# Trap recovery from three averaged on-resistance readings

## Problem

A gallium nitride transistor is measured on the wafer by pulsed I-V. It is held in the off state under drain bias and turned on at $t=0$. Trapped charge then empties by first-order emission, and the excess resistance is taken as proportional to that charge. With time constant $\tau$, the on-resistance is

$$R(t)=R_s+A\,e^{-t/\tau},\qquad t>0 .$$

Here $R_s$ is the recovered resistance and $A>0$ is the excess extrapolated to $t=0$. The drain current is constant during each measurement window, so the mean voltage divided by the current is the time average of $R(t)$. Each window has width $t_w=$ 1 µs and opens at a delay $t_d$ after turn-on. Each pulse starts from the same trap filling.

The readings below are made for this exercise and rounded to the last digit shown.

| Reading | Delay $t_d$ (µs) | Mean resistance (Ω) |
|---|---:|---:|
| $M_1$ | 1 | 12.21 |
| $M_2$ | 3 | 10.99 |
| $M_3$ | 5 | 10.45 |

The reading errors are independent, with standard uncertainty $s=$ 0.01 Ω, rounding included. The delays share one timing offset of standard uncertainty $s_t=$ 0.02 µs, independent of the reading errors. The spacing $\Delta=$ 2 µs and the window width are taken as exact.

**Find** (a) the averaged signal, (b) $\tau$, $R_s$ and $A$, (c) their standard uncertainties to first order in the errors, and (d) the amplitude that a faster trap could have without raising $M_1$ by more than $s$.

## Solution

### (a) Averaged signal (3 marks)

The mean of the decaying term over one window is

$$\frac{1}{t_w}\int_{t_d}^{t_d+t_w}A e^{-t/\tau}\,dt=A\,F(t_d,\tau),$$

$$F(t_d,\tau)=e^{-t_d/\tau}\,g(\tau),\qquad g(\tau)=\frac{\tau}{t_w}\left(1-e^{-t_w/\tau}\right).$$

The first factor of $F$ is the dead-time loss and $g$ is the averaging loss. A reading is therefore $M=R_s+A\,F(t_d,\tau)$.

### (b) Inversion (6 marks)

Write $t_1$ for the first delay and $B=A\,F(t_1,\tau)$ for the excess in the first reading. With $q=e^{-\Delta/\tau}$, the readings are

$$M_1=R_s+B,\qquad M_2=R_s+Bq,\qquad M_3=R_s+Bq^2 .$$

Differences remove $R_s$:

$$d_1=M_1-M_2=B(1-q),\qquad d_2=M_2-M_3=Bq(1-q).$$

Their ratio is $d_2/d_1=q$. The factor $g$ is common to all readings and cancels from it. Hence

$$\tau=\frac{\Delta}{\ln(d_1/d_2)},\qquad B=\frac{d_1^2}{d_1-d_2},\qquad R_s=M_1-B,\qquad A=\frac{B\,e^{t_1/\tau}}{g(\tau)} .$$

The data give $d_1=$ 1.22 Ω and $d_2=$ 0.54 Ω. Since $d_1>d_2>0$, the solution is unique and has positive $\tau$ and $A$. Numerically:

- $q=$ 0.443
- $\tau=$ 2.45 µs
- $B=$ 2.19 Ω
- $R_s=$ 10.02 Ω
- $A=$ 4.01 Ω

At this $\tau$ the dead-time factor is $e^{-t_1/\tau}=$ 0.665 and the averaging factor is $g=$ 0.821. Their product is 0.546, so identifying $B$ with $A$ would understate the initial excess by 45.4 %.

Three readings determine three parameters without a residual. They therefore do not test the premise of a single exponential.

### (c) Errors (8 marks)

**Time constant.** Differentiating $\ln(d_1/d_2)=\Delta/\tau$ gives

$$\delta\tau=-\frac{\tau^2}{\Delta}\left[\frac{\delta M_1}{d_1}-\left(\frac1{d_1}+\frac1{d_2}\right)\delta M_2+\frac{\delta M_3}{d_2}\right].$$

The three coefficients sum to zero, so an offset common to all readings leaves $\tau$ unchanged. For independent errors the squares add:

$$\sigma_\tau=\frac{\tau^2 s}{\Delta}\sqrt{\frac1{d_1^2}+\frac1{d_2^2}+\left(\frac1{d_1}+\frac1{d_2}\right)^2}.$$

**Recovered resistance.** Differentiating $R_s=M_1-d_1^2/(d_1-d_2)$ gives

$$\delta R_s=\frac{q^2\,\delta M_1-2q\,\delta M_2+\delta M_3}{(1-q)^2},\qquad
\sigma_{R_s}=\frac{s\sqrt{1+4q^2+q^4}}{(1-q)^2}.$$

The denominator makes $\sigma_{R_s}$ grow without bound as $q\to1$, that is, as $\Delta/\tau\to0$.

**Initial excess.** The errors of $B$ and $\tau$ come from the same readings and are correlated, so $\ln A$ is differentiated as a function of $d_1$ and $d_2$. With $k=1/\tau=\ln(d_1/d_2)/\Delta$,

$$\ln A=2\ln d_1-\ln(d_1-d_2)+k t_1+\ln(k t_w)-\ln\left(1-e^{-k t_w}\right).$$

The derivative with respect to $k$ at fixed $d_1,d_2$ is

$$C=t_1+\tau-\frac{t_w}{e^{t_w/\tau}-1}.$$

Since $\partial k/\partial d_1=1/(\Delta d_1)$ and $\partial k/\partial d_2=-1/(\Delta d_2)$, the full derivatives of $\ln A$ with respect to $d_1$ and $d_2$ are

$$a=\frac{2}{d_1}-\frac{1}{d_1-d_2}+\frac{C}{\Delta d_1},\qquad
b=\frac{1}{d_1-d_2}-\frac{C}{\Delta d_2}.$$

A common timing offset $\delta t$ leaves $\Delta$ unchanged, so $\tau$, $B$ and $R_s$ do not move. It enters $A$ through $e^{t_1/\tau}$ and adds $\delta t/\tau$ to $\ln A$. Therefore

$$\frac{\delta A}{A}=a\,\delta M_1+(b-a)\,\delta M_2-b\,\delta M_3+\frac{\delta t}{\tau},$$

$$\frac{\sigma_A}{A}=\sqrt{s^2\left[a^2+(b-a)^2+b^2\right]+\left(\frac{s_t}{\tau}\right)^2}.$$

The readings contribute 1.0 % and the timing offset 0.82 % to the relative uncertainty of $A$, before they are added in quadrature.

| Parameter | Value | Standard uncertainty |
|---|---:|---:|
| $\tau$ (µs) | 2.45 | 0.10 |
| $R_s$ (Ω) | 10.02 | 0.04 |
| $A$ (Ω) | 4.01 | 0.05 |

### (d) What the dead time hides (3 marks)

Add to $R(t)$ a second term $A_f e^{-t/\tau_f}$ with an assumed time constant $\tau_f=$ 0.2 µs. It raises the first reading by $A_f F(t_1,\tau_f)$, where $F(t_1,\tau_f)=$ 0.00134. This increase equals $s$ when

$$A_f=\frac{s}{F(t_1,\tau_f)},$$

which is 7.5 Ω. This amplitude exceeds the inferred $A$, yet it shifts $M_1$ by one standard uncertainty. The shifts of $M_2$ and $M_3$ are smaller by the factors $e^{-\Delta/\tau_f}$ and $e^{-2\Delta/\tau_f}$.

For a shorter $\tau_f$, $e^{-t/\tau_f}$ is smaller at every $t$ in the window. Thus $F$ falls and the amplitude that can be hidden rises. Also $F(t_1,\tau_f)<(\tau_f/t_w)e^{-t_1/\tau_f}$, so at fixed amplitude the signal of a trap vanishes as $\tau_f/t_1\to0$.

The amplitude $A_f$ that raises $M_1$ by $s=$ 0.01 Ω is plotted on a logarithmic scale against $\tau_f$, with the delay $t_1=$ 1 µs and the window width $t_w=$ 1 µs held fixed. It rises steeply towards short $\tau_f$ and exceeds the inferred slow excess $A$, the horizontal line, for $\tau_f$ below about 0.22 µs.

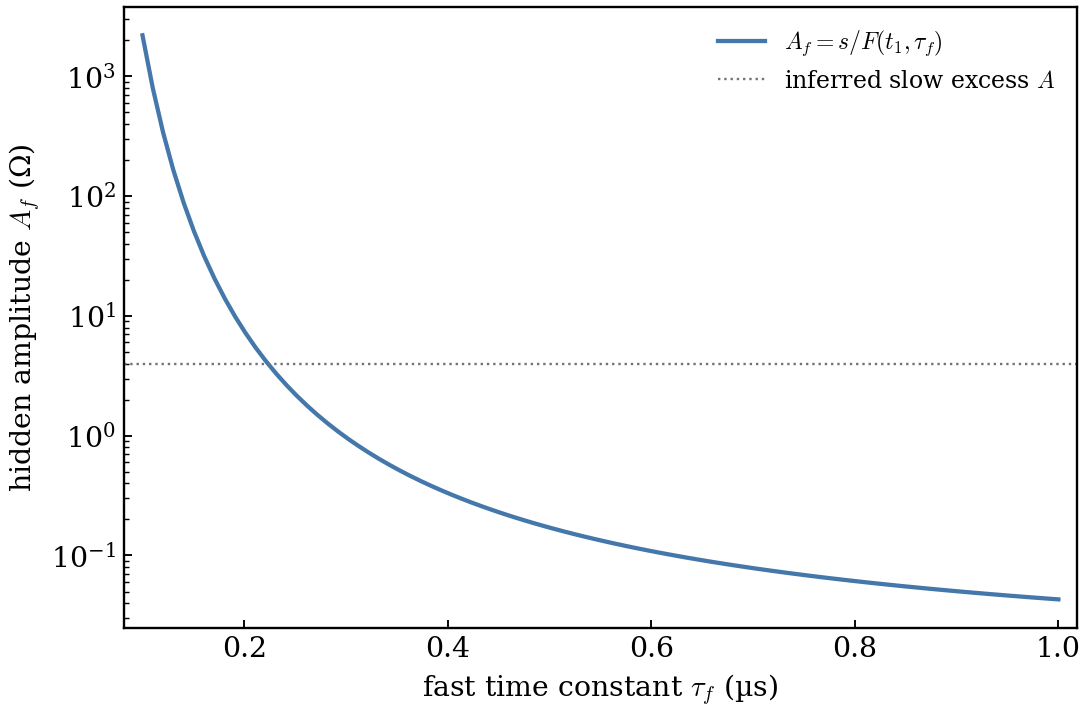

The inferred $A$ is accordingly the initial excess of the resolved slow component. The total resistance immediately after turn-on is not determined by these readings unless faster components are excluded as a premise.